Dear colleague,

The first correction to the Debye--H\"uckel energy of a classical one-component plasma, Abe's correction, is of order $\Gamma^3\ln\Gamma$ in the coupling parameter $\Gamma$. I derive it here, together with the constant that accompanies the logarithm, and then evaluate it for your electron gas.

\paragraph{Premises and notation.}
Take $N$ point electrons of charge $-e$ in a volume $V$ at temperature $T$, immersed in a rigid, uniform background of total charge $+Ne$. The electrons obey classical statistical mechanics in the canonical ensemble, and all charges interact by Coulomb's law in vacuum. I use SI units, write $\beta=1/k_BT$, and take the thermodynamic limit at fixed density $n=N/V$. An excess quantity is the difference from the classical ideal gas at the same $n$ and $T$. The reduced excess free energy and energy per electron are
\begin{equation}
f=\frac{F_{\rm ex}}{Nk_BT},\qquad u=\frac{U_{\rm ex}}{Nk_BT}.
\end{equation}

Three lengths enter: the Landau length $\ell$, at which the Coulomb energy of a pair equals $k_BT$; the Debye length $\lambda_D$; and the radius $a$ of the sphere that holds one electron on average. They are defined by
\begin{equation}\label{lengths}
\ell=\frac{e^2}{4\pi\varepsilon_0k_BT},\qquad
\frac{1}{\lambda_D}=\kappa=\sqrt{4\pi n\ell},\qquad
a=\left(\frac{3}{4\pi n}\right)^{1/3}.
\end{equation}
From them I form the coupling parameter $\Gamma$ and the plasma parameter $g$. Since $\kappa^2\ell^2=4\pi n\ell^3=3\ell^3/a^3$, the two are related:
\begin{equation}\label{params}
\Gamma=\frac{\ell}{a},\qquad g=\frac{\ell}{\lambda_D}=\sqrt3\,\Gamma^{3/2}.
\end{equation}
The same definitions give the number of electrons in a Debye cube and in a Landau cube,
\begin{equation}\label{counts}
n\lambda_D^3=\frac{1}{4\pi g},\qquad n\ell^3=\frac{g^2}{4\pi}.
\end{equation}

I assume weak coupling, $g\ll1$, and make one premise of method. The Coulomb potential is first cut off at large and at small distances, so that Mayer's cluster expansion applies. Infinite classes of its terms are summed and continued analytically in the density, and the cutoffs are removed afterwards. The resulting terms are ordered by counting powers of $g$ and treated as an asymptotic series that may be differentiated term by term. I make no claim that this series converges.

\paragraph{The cluster expansion and the background.}
In units of $k_BT$, let the cut-off pair potential and its Fourier transform be
\begin{equation}
\phi(r)=\ell\,\frac{e^{-\mu r}-e^{-Mr}}{r},\qquad
\tilde\phi(k)=4\pi\ell\left(\frac{1}{k^2+\mu^2}-\frac{1}{k^2+M^2}\right),
\end{equation}
with $0<\mu<M$ and the convention $\tilde\phi(k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\phi(r)$. This potential is repulsive, bounded and integrable. Coulomb's law returns for $\mu\to0$ and $M\to\infty$, and then $n\tilde\phi\to\kappa^2/k^2$.

Let the background interact through the same potential, in a large periodic box. Its interaction with the electrons is $-Nn\tilde\phi(0)$, and its interaction with itself is $+\frac12Nn\tilde\phi(0)$. The total potential energy $W$ is therefore given by
\begin{equation}
\beta W=\sum_{i<j}\phi(r_{ij})-\tfrac12Nn\tilde\phi(0).
\end{equation}
The last term does not depend on the positions, so it adds the constant $-\frac12n\tilde\phi(0)$ to $f$.

For the pair sum I use Mayer's theorem, which holds for such a potential at low density. It gives $-\beta F_{\rm ex}/V$ as a sum over the connected graphs of two or more points that have no articulation point, that is, no point whose removal disconnects the graph. Each point carries a factor $n$, and each linked pair a factor $e^{-\phi}-1$. I expand this factor as $\sum_{m\ge1}(-\phi)^m/m!$ and represent the $m$th term by $m$ parallel bonds, each of value $-\phi$. Then
\begin{equation}\label{mayer}
f=-\tfrac12n\tilde\phi(0)-\sum_G\frac{n^{p-1}}{S(G)}
\int d^3r_2\cdots d^3r_p\prod_{\rm bonds}(-\phi).
\end{equation}
Here $p$ is the number of points of the graph $G$, and the first point is held at the origin. The symmetry number $S(G)$ counts the permutations of points and of parallel bonds that leave $G$ unchanged; it thus contains the factors $m!$.

The simplest graph has two points and one bond, with $S=2$. It contributes $+\frac12n\tilde\phi(0)$ and cancels the background term. In each remaining graph at least two bonds meet at every point, for otherwise the neighbour of a singly bonded point would be an articulation point.

\paragraph{Rings give the Debye--H\"uckel term.}
If two bonds meet at every point, the graph is a ring. A ring of $p\ge3$ points has $p$ rotations and $p$ reflections, so $S=2p$. For $p=2$ the exchange of the points and the exchange of the bonds give $S=4$, which is again $2p$. By the convolution theorem the integral over positions equals $\int d^3k\,(2\pi)^{-3}(-\tilde\phi)^p$. Each of these integrals diverges at small $k$ when $\mu\to0$, so I sum them first:
\begin{equation}
f_{\rm ring}=-\frac1n\int\frac{d^3k}{(2\pi)^3}\sum_{p\ge2}\frac{(-n\tilde\phi)^p}{2p}
=-\frac{1}{2n}\int\frac{d^3k}{(2\pi)^3}\left[n\tilde\phi-\ln(1+n\tilde\phi)\right].
\end{equation}
The series converges for $n\tilde\phi<1$, and the logarithm continues it to all positive densities. As the cutoffs are removed the integrand increases monotonically to its limit, so the limit may be taken under the integral. With $k=\kappa y$,
\begin{equation}
f_{\rm ring}=-\frac{\kappa^3}{4\pi^2n}\,J(1),\qquad
J(z)=\int_0^\infty dy\left[z^2-y^2\ln\left(1+\frac{z^2}{y^2}\right)\right].
\end{equation}
Differentiation under the integral gives $J'(z)=\int_0^\infty dy\,2z^3/(y^2+z^2)=\pi z^2$. Since $J(0)=0$, we have $J(1)=\pi/3$. By \eqref{counts}, $\kappa^3/n=4\pi g$, and so
\begin{equation}\label{ring}
f_{\rm ring}=-\frac g3 .
\end{equation}
This is the Debye--H\"uckel free energy.

\paragraph{Chains give the screened bond.}
Every other graph contains a point at which three or more bonds meet; call such a point a node. The points that are not nodes lie on chains that run from node to node. A chain cannot return to the node it left, because that node would then be an articulation point. There are thus at least two nodes. Replacing each chain by a single bond reduces the graph to its skeleton, a graph without articulation points in which every point is a node.

All graphs with the same skeleton are obtained by letting the length of each chain vary independently. A symmetry of $G$ is a symmetry of its skeleton that maps each chain onto one of equal length. The independent sum over lengths therefore produces $G$ a number of times equal to the symmetry number of the skeleton divided by $S(G)$. Giving each term the symmetry number of the skeleton then restores the weight $1/S(G)$ required by \eqref{mayer}.

A chain with $j$ intermediate points has the Fourier transform $n^j(-\tilde\phi)^{j+1}$. The sum over its length, continued in the density as before, defines the screened bond $-q$:
\begin{equation}
-\tilde q(k)=\sum_{j\ge0}n^j(-\tilde\phi)^{j+1}=-\frac{\tilde\phi}{1+n\tilde\phi}.
\end{equation}
Without the cutoffs, $\tilde q=4\pi\ell/(k^2+\kappa^2)$, which is the transform of
\begin{equation}\label{screened}
q=\frac{\ell\,e^{-\kappa r}}{r}=g\,\frac{e^{-x}}{x},\qquad x=\kappa r .
\end{equation}
What remains of $f$ is thus the sum in \eqref{mayer} taken over skeletons, with $q$ in place of $\phi$. The exponential decay of $q$ makes each of these integrals converge at large distances.

\paragraph{The ladder sum.}
The skeletons with two nodes are the ladders: two points joined by $m\ge3$ screened bonds, with $S=2\,m!$. With the bond \eqref{screened}, the radial integrand of the $m$th ladder behaves as $r^{2-m}$ near the origin, so each ladder diverges there. I therefore sum over $m$ while the cutoffs keep $q$ bounded. The sum is
\begin{equation}
\sum_{m\ge3}\frac{(-q)^m}{m!}=e^{-q}-1+q-\frac{q^2}{2}\equiv w(q),
\end{equation}
and the ladders contribute $f_{\rm lad}=-\frac n2\int d^3r\,w(q)$. Now remove the cutoffs, put $r=x/\kappa$, and use $4\pi n/\kappa^3=1/g$:
\begin{equation}\label{ladder}
f_{\rm lad}=-\frac{I(g)}{2g},\qquad
I(g)=\int_0^\infty dx\,x^2\,w\!\left(g\,\frac{e^{-x}}{x}\right).
\end{equation}
For $q\ge0$, Taylor's theorem shows that $w\le0$ and that $|w|$ is bounded both by $q^2/2$ and by $q^3/6$. The first bound makes the integral converge at small $x$, and the second at large $x$.

You can read the origin of the logarithm from \eqref{ladder}. In the range $g\ll x\ll1$, which is $\ell\ll r\ll\lambda_D$, the bond is weak and not yet screened. There $w\simeq-q^3/6$ and $x^2w\simeq-g^3/6x$. Integration from $x=g$ to $x=1$ gives $-(g^3/6)\ln(\lambda_D/\ell)$. The lower end is set by the repulsion, which makes $e^{-q}$ fall to zero inside $\ell$, and the upper end by screening. The constant that goes with this logarithm depends on both ends, and I obtain it from a Mellin transform.

\paragraph{Evaluation of the ladder integral.}
Write $\Gamma_E(z)$ for Euler's gamma function, to keep it apart from the coupling parameter, and $\psi$ for its logarithmic derivative. For an integer $m\ge0$,
\begin{equation}\label{psi}
\psi(m+1)=-\gamma_E+\sum_{j=1}^m\frac1j ,
\end{equation}
where $\gamma_E=0.57722$ is Euler's constant. Near $s=m$ the function $\Gamma_E(-s)$ has the Laurent expansion
\begin{equation}\label{laurent}
\Gamma_E(-m-\delta)=-\frac{(-1)^m}{m!}\,\frac1\delta
\left[1-\delta\,\psi(m+1)+O(\delta^2)\right].
\end{equation}

The Cahen--Mellin formula states that, for $q>0$, the exponential $e^{-q}$ is the integral of $\Gamma_E(-s)q^s/2\pi i$ upwards along a line $\mathrm{Re}\,s=c<0$. The gamma function decays exponentially along vertical lines, so the line may be shifted. When it moves to the right across a pole, the old integral equals the new one minus the residue. By \eqref{laurent}, minus the residue at $s=m$ is $(-q)^m/m!$. Crossing $s=0$, $1$ and $2$ therefore splits off the three terms that distinguish $e^{-q}$ from $w$, and leaves
\begin{equation}\label{mellinw}
w(q)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}ds\;\Gamma_E(-s)\,q^s,\qquad 2<c<3 .
\end{equation}

Insert this into \eqref{ladder}. The double integral converges absolutely, because $|q^s|=q^c$ and $\int_0^\infty x^2q^c\,dx$ is finite for $0<c<3$. The order of integration may thus be exchanged. The integral over $x$ is Euler's integral,
\begin{equation}
\int_0^\infty dx\,x^2q^s=g^s\int_0^\infty dx\,x^{2-s}e^{-sx}=g^s\,s^{s-3}\,\Gamma_E(3-s),
\end{equation}
with the principal branch of the power. Hence
\begin{equation}\label{mellinI}
I(g)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}ds\;
\Gamma_E(-s)\,\Gamma_E(3-s)\,s^{s-3}\,g^s,\qquad 2<c<3 .
\end{equation}

All the dependence on $g$ is now in the factor $g^s$, so moving the line further to the right generates the expansion for small $g$. At each integer $s=m\ge3$ both gamma functions have a pole. Put $s=m+\delta$ and apply \eqref{laurent} with $m$ and with $m-3$:
\begin{equation}
\Gamma_E(-s)\,\Gamma_E(3-s)=-\frac{1-\delta\,[\psi(m+1)+\psi(m-2)]+O(\delta^2)}{m!\,(m-3)!\;\delta^2}.
\end{equation}
The other factors are regular there:
\begin{equation}
s^{s-3}g^s=m^{m-3}g^m\left\{1+\delta\left[\ln(mg)+1-\frac3m\right]+O(\delta^2)\right\}.
\end{equation}
The residue is the coefficient of $1/\delta$ in the product. With its sign reversed, it gives the contribution of this double pole to $I$:
\begin{equation}\label{poles}
I_m=\frac{m^{m-3}g^m}{m!\,(m-3)!}
\left[\ln(mg)+1-\frac3m-\psi(m+1)-\psi(m-2)\right].
\end{equation}

For $m=3$ the prefactor is $g^3/6$, and \eqref{psi} gives $\psi(4)+\psi(1)=\frac{11}{6}-2\gamma_E$. For $m=4$ the prefactor is $g^4/6$, and $\frac14-\psi(5)-\psi(2)=2\gamma_E-\frac{17}{6}$. After crossing these two poles, stop on the line $\mathrm{Re}\,s=9/2$. There $|g^s|=g^{9/2}$, and the rest of the integrand is absolutely integrable and independent of $g$. It follows that $I=I_3+I_4+O(g^{9/2})$, and by \eqref{ladder}
\begin{equation}\label{flad}
f_{\rm lad}=-\frac{g^2}{12}\left[\ln(3g)+2\gamma_E-\frac{11}{6}\right]
-\frac{g^3}{12}\left[\ln(4g)+2\gamma_E-\frac{17}{6}\right]+O(g^{7/2}).
\end{equation}

\paragraph{The skeletons with three or more nodes.}
It remains to show that no other skeleton contributes at order $g^2$. Consider one with $p\ge3$ nodes and $b$ bonds, and first let all distances be of order $\lambda_D$. Each bond then supplies a factor $g$, by \eqref{screened}. Each of the $p-1$ integrations supplies $n\lambda_D^3\propto1/g$, by \eqref{counts}. The contribution to $f$ is of order $g^L$, where
\begin{equation}
L=b-p+1\ge\frac p2+1 .
\end{equation}
The inequality holds because each node has at least three bonds and each bond has two ends, so that $2b\ge3p$. Since $L$ is an integer, $p\ge3$ implies $L\ge3$.

The value $L=3$ requires $p=3$, $b=5$ or $p=4$, $b=6$. Three skeletons meet this condition: the triangle with two sides doubled, the square with two opposite sides doubled, and the tetrahedron. When $j$ of their nodes approach one another to a distance $r$, the volume of integration shrinks as $r^{3(j-1)}$, while each bond among them grows as $1/r$. For $j=2$, $3$ and $4$ there are at most $2$, $5$ and $6$ such bonds, against volume exponents $3$, $6$ and $9$. These three integrals therefore converge and give constant multiples of $g^3$, with no logarithm.

Next let some nodes of a general skeleton lie within a distance of order $\ell$ of one another. There $q$ is not small, and the numbers of parallel bonds must be summed first, as in the ladder, which cuts off the divergences at $r\sim\ell$. A group of $j$ such nodes carries the factor $(n\ell^3)^{j-1}\propto g^{2(j-1)}$ and acts as a single point for the remaining bonds. A group of three or more nodes, or two separate pairs, thus costs at least $g^4$.

A single close pair costs $g^2$, multiplied by the order of the graph in which the pair is merged into one point. The merged point keeps at least two bonds, since the skeleton has no articulation point. At least one other point exists, and each of the others has three or more bonds. The merged graph therefore has more bonds than points, so its $L$ is at least $2$, and the total is again $g^4$ or smaller. Between $\ell$ and $\lambda_D$ the integrands are powers of the distances, so this range multiplies such estimates by logarithms at most. By this power counting, the skeletons with three or more nodes together contribute $O(g^3)$.

\paragraph{Free energy, energy and pressure.}
Adding \eqref{ring} and \eqref{flad}, and collecting the plain $g^3$ terms in the remainder, we have
\begin{equation}\label{free}
f=-\frac g3-\frac{g^2}{12}\left[\ln(3g)+2\gamma_E-\frac{11}{6}\right]
-\frac{g^3}{12}\ln g+O(g^3).
\end{equation}
The energy follows from $U_{\rm ex}=\partial(\beta F_{\rm ex})/\partial\beta$ at fixed $N$ and $V$. By \eqref{lengths} and \eqref{params}, $g\propto n^{1/2}\beta^{3/2}$, so $u=\frac32\,g\,df/dg$. In the second term of \eqref{free}, the derivative of $g^2$ turns the prefactor into $-g^2/4$, and the derivative of the logarithm adds $\frac12$ inside the bracket. Thus
\begin{equation}\label{energy}
u=-\frac g2-\frac{g^2}{4}\left[\ln(3g)+2\gamma_E-\frac43\right]
-\frac38\,g^3\ln g+O(g^3).
\end{equation}
To express this in $\Gamma$, use $g^2=3\Gamma^3$ and $3g=(3\Gamma)^{3/2}$, so that $\ln(3g)=\frac32\ln(3\Gamma)$. The result is
\begin{equation}\label{abe}
\frac{U_{\rm ex}}{Nk_BT}=-\frac{\sqrt3}{2}\,\Gamma^{3/2}
-3\Gamma^3\left[\frac38\ln(3\Gamma)+\frac{\gamma_E}{2}-\frac13\right]
+O\!\left(\Gamma^{9/2}\ln\Gamma\right).
\end{equation}
The first term is the Debye--H\"uckel energy $u_{\rm DH}$, and the second is Abe's correction $u_{\rm A}$. By \eqref{energy}, the leading part of the remainder is $-\frac{27\sqrt3}{16}\Gamma^{9/2}\ln\Gamma$. The result holds for classical point charges in a rigid, uniform background, in the thermodynamic limit, as an expansion for $g\to0$.

In terms of the two lengths the correction reads
\begin{equation}
u_{\rm A}=\frac{g^2}{4}\left[\ln\frac{\lambda_D}{3\ell}-2\gamma_E+\frac43\right].
\end{equation}
Its logarithm is that of the ratio of the Debye length to the Landau length. The correction is positive, and so opposes the Debye--H\"uckel term, when $\lambda_D/\ell$ exceeds $3\exp(2\gamma_E-\frac43)=2.51$.

For the pressure I adopt the convention that the background is compressed with the electrons, so that the system stays neutral. Then $P_{\rm ex}=n^2\,\partial(F_{\rm ex}/N)/\partial n$ at fixed $T$, and $g\propto n^{1/2}$ gives
\begin{equation}\label{pressure}
\frac{P_{\rm ex}}{nk_BT}=\frac g2\,\frac{df}{dg}=\frac u3 .
\end{equation}

The ladder part of the energy can also be written without expanding in $g$. Apply $\frac32\,g\,d/dg$ to \eqref{ladder}, and note that $g\,\partial q/\partial g=q$ at fixed $x$. The integrand then contains $w-q\,dw/dq$, and
\begin{equation}\label{ulad}
u_{\rm lad}=\frac{3}{4g}\int_0^\infty dx\,x^2\left[(1+q)\,e^{-q}-1+\frac{q^2}{2}\right].
\end{equation}
By \eqref{flad}, its expansion begins with $u_{\rm A}$ and continues with the contribution of the pole at $s=4$, which is $u_4=-\frac38g^3\left[\ln(4g)+2\gamma_E-\frac52\right]$.

\paragraph{Your electron gas.}
Take $T=1.0 \times 10^{5}$~K and $n=1.0 \times 10^{20}$~cm$^{-3}$, so that $k_BT=8.62$~eV. The lengths \eqref{lengths} are $\ell=0.167$~nm, $a=1.34$~nm and $\lambda_D=2.18$~nm. They give
\begin{equation}
\Gamma=0.125,\qquad g=0.0766,\qquad \frac{\lambda_D}{\ell}=13.1.
\end{equation}
The thermal wavelength $h/\sqrt{2\pi m_ek_BT}=0.236$~nm is larger than $\ell$. Classical motion at the distance $\ell$ is therefore a premise here, not a consequence of these conditions, and the numbers that follow are those of the classical model.

The two terms of \eqref{abe} and their sum are
\begin{equation}
u_{\rm DH}=-0.03829,\qquad u_{\rm A}=+0.00242,\qquad
u_{\rm DH}+u_{\rm A}=-0.03587.
\end{equation}
Numerical integration of \eqref{ulad} gives $u_{\rm lad}=0.00288$. Of its difference from $u_{\rm A}$, which is $0.00046$, the term $u_4$ accounts for $0.00043$. This difference belongs to the remainder of \eqref{abe}, along with the skeletons of three or more nodes, so I leave it out of the sum.

Compared with the full ladder sum \eqref{ulad} in the figure, where each energy is divided by $g^2$ and drawn against a logarithmic axis of $g$, Abe's correction is the straight line that the sum approaches as $g\to0$. At the value for your gas, $g=0.0766$, the two have begun to separate, and adding $u_4$ closes most of the gap. At stronger coupling the truncated expansion fails: $u_{\rm A}$ changes sign at $g=0.40$, whereas $u_{\rm lad}$ stays positive.

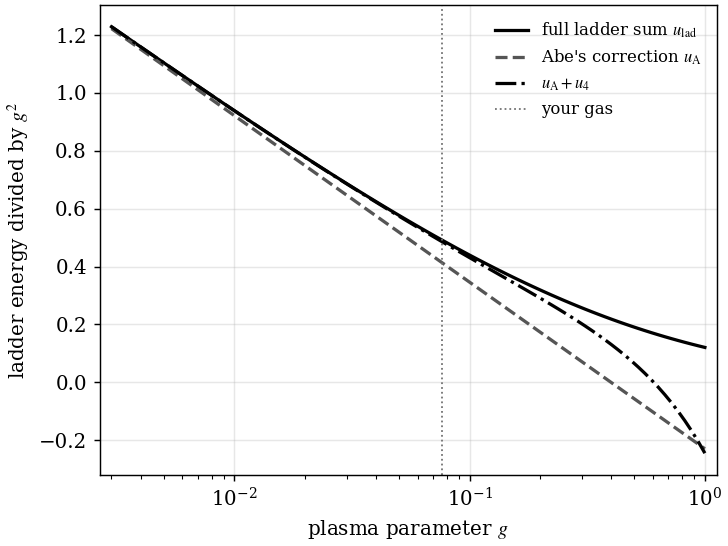

To the order of \eqref{abe}, the excess energy per electron is $-0.309$~eV, against the Debye--H\"uckel value of $-0.330$~eV. By \eqref{pressure}, the pressure lies $1.20$\,\% below that of the ideal gas, against $1.28$\,\% from the Debye--H\"uckel term. Abe's correction thus reduces the magnitude of both the excess energy and the excess pressure of your gas by $6.3$\,\%.

With best regards